# Who is left on the surface?

A nanocrystal in solution swaps its original ligands for new ones. In this model, each surface site keeps its own rate constant $k$ for good and holds its old ligand to time $t$ with probability $e^{-kt}$. The exchange is irreversible. The spread of $k$ over the sites is an assumed gamma distribution, not a measured one.

The grey curve counts all sites that are still unreacted. Each coloured curve counts only the unreacted sites with $k$ above a cut, still divided by all original sites. Subtracting neighbouring curves therefore isolates a band of rate constants:

| Band | $k$ (s⁻¹) |
|---|---|
| A | above $2.5\times10^{-3}$ |
| B | $2.5\times10^{-4}$ to $2.5\times10^{-3}$ |
| C | $2.5\times10^{-5}$ to $2.5\times10^{-4}$ |
| D | $2.5\times10^{-6}$ to $2.5\times10^{-5}$ |

**(a)** At the left edge, which band holds the most sites?

**(b)** Which band dominates the survivors at $10^4$ s, and what share of them does it hold?

**(c)** Repeat (b) at $10^5$ s.

**(d)** Band D is too thin to measure well at the left edge. Use the later times to estimate what percentage of the original sites it held. Assume that $k$ is spread alike within C and D, apart from the factor of ten in $k$ and the number of sites. What does your result say about the slope of the grey line?

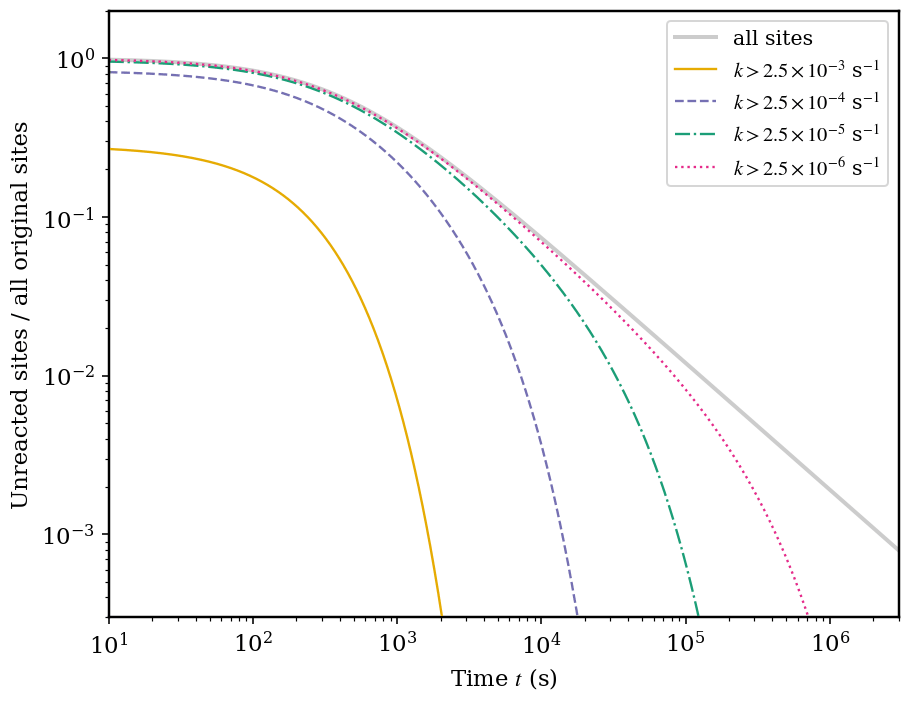

## Worked solution

**(a) Start with the populations.** At 10 s little has reacted, so the heights are close to the original numbers of sites. The yellow curve gives band A directly. The step from yellow up to dashed blue is band B, $0.82-0.27=0.55$, more than half of all sites. The step from blue to teal is band C, only about $0.95-0.82=0.13$.

**(b) Let time select.** On the vertical line at $10^4$ s, yellow has left the frame and blue is near $0.004$. Teal is near $0.05$ and grey near $0.074$. Band C now holds $0.05-0.004=0.046$, which is a share of

$$\frac{0.046}{0.074}\approx 0.62 .$$

A minority at the start has become the majority of the survivors. The product $kt$ shows why: across band C it runs from $0.25$ to $2.5$, so between 78% and 8% of the sites survive, depending on $k$. In band B, $kt$ starts at $2.5$ and rises to $25$.

**(c) Move one decade to the right.** At $10^5$ s, teal has dropped to about $0.0007$, dotted magenta is near $0.008$ and grey near $0.012$. Band D holds $0.008-0.0007=0.0073$, a share of

$$\frac{0.0073}{0.012}\approx 0.61 .$$

Within reading error, D has taken over the share that C held. Time grew tenfold and the band's rate constants are ten times smaller, so $kt$ again runs from $0.25$ to $2.5$.

**(d) Count the rare sites.** Because $kt$ covers the same range in both cases, the same fraction of each band survives. The ratio of the two remainders is then the ratio of the original populations:

$$\frac{0.046}{0.0073}\approx 6.3 .$$

Band D began with about $0.13/6.3\approx0.021$, or 2% of the sites. That is the narrow gap between teal and magenta at the left edge, now measured where it fills most of the signal.

The same factor sets the grey slope. Each tenfold wait hands the lead to a band with about $6.3$ times fewer sites, of which the same fraction survives. The total must fall by about $6.3$ per decade of time, so

$$U\propto t^{-\alpha},\qquad \alpha\approx\log_{10}6.3\approx0.80,$$

where $U$ is the height of the grey curve. Lay a ruler along its straight part to check.

## What the slope counts

No site here follows a power law; every one decays exponentially. The exponent records how quickly sites become scarcer towards small $k$. This reading relies on knowing that the sites differ: identical sites that slow down suitably as their particle loses its old ligands can trace nearly the same grey curve. With fixed, differing sites, a late-time slope is a census of the slowest few percent.